# Choosing an acceptor content for a slow-growing oxide scale

A metal kept hot in thin oxygen covers itself with oxide. In many transition-metal monoxides the scale thickens because metal ions travel outward through empty cation sites. These vacancies form at the gas side and are filled at the metal side. Each carries charge $-2e$ and is accompanied by two mobile holes.

Suppose the scale is to protect the metal, and should need at least 100 h to reach 2000 nm. The available control is a dopant: an immobile acceptor of charge $-e$ on cation sites, as lithium is in nickel oxide. How much is needed?

An acceptor brings a hole with it, and this slows growth in two ways.

**It removes vacancies.** Oxygen entering the crystal creates one vacancy and two holes, so at a given oxygen pressure the product $cp^2$ is fixed, where $c$ and $p$ are the vacancy and hole concentrations. More holes mean fewer vacancies.

**It weakens the internal field.** Holes are far more mobile than vacancies. By tending to run ahead, they set up a field that pulls the vacancies along. In the undoped oxide this triples the vacancy flux. A uniform background of holes flattens the relative hole gradient, and the field fades with it.

The figure shows both effects for a dilute model oxide at 1273 K, with round illustrative inputs that belong to no particular compound. The solid curves hold the oxygen pressures at the two faces fixed, as the gas and the metal do in service. The dashed curves hold the vacancy concentrations fixed instead, so that only the field can change.

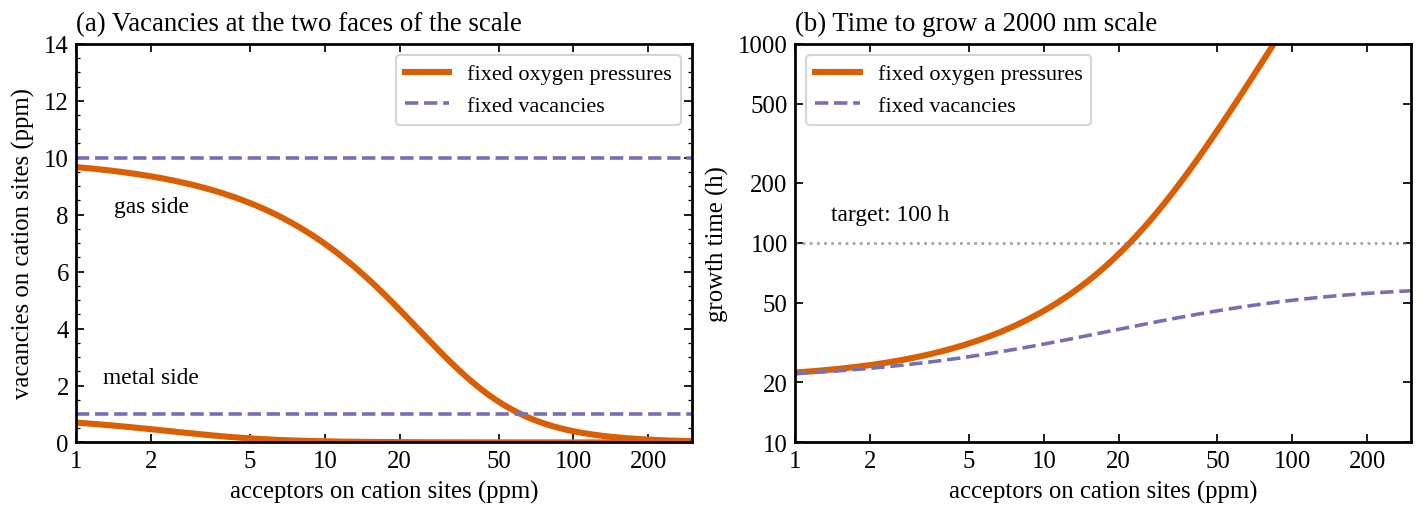

Begin with the dashed curve in panel (b). It flattens towards the right and stays below the dotted target line. Losing the field can cost the flux no more than its factor of 3, so the undoped growth time of about 21 h can rise only to about 62 h. The target has to be met by removing vacancies as well.

The solid curve does meet it. Read the acceptor content where it crosses the dotted line: this is the minimum dose. At the same dose the dashed curve stands at about 38 h. With the vacancies held fixed, then, the weaker field would slow growth only 1.8 times. Letting the vacancies fall stretches the time from 38 h to 100 h, a further factor of 2.6.

Panel (a) shows where that larger factor comes from. At the chosen dose the upper solid curve stands at about 4.3 ppm, and the lower one cannot be told from zero. The difference in vacancy content that drives the flux is therefore 4.3 ppm, against 9 ppm without dopant. This alone slows growth 2.1 times. The rest of the 2.6 is the field again: with fewer vacancies, the uniform background makes up more of the hole population, and the relative hole gradient flattens further. The two effects thus reinforce each other, and a dose chosen from the dashed curve's modest rise would be far too high, if it could be found at all.

Further to the right the removal of vacancies takes over. The field has little left to lose, while the acceptors now fix the hole concentration, so $c$ at the gas side falls as the inverse square of the dose. Doubling the dose then makes growth about four times slower, which is why the solid curve in (b) becomes so steep.

For a specification, the leanest batch must still lie at or beyond the crossing. If the acceptor content scatters by 20 % either way, divide the crossing value by 0.8 and order that as the nominal content. Count net acceptors: donor impurities, such as chromium in nickel oxide, cancel part of the dose.

For a real oxide, redraw the solid curve with its own vacancy content and diffusivity before fixing the dose. Check also that the dopant dissolves on cation sites, and that grain boundaries do not carry much of the flux, since the model includes only transport through the lattice.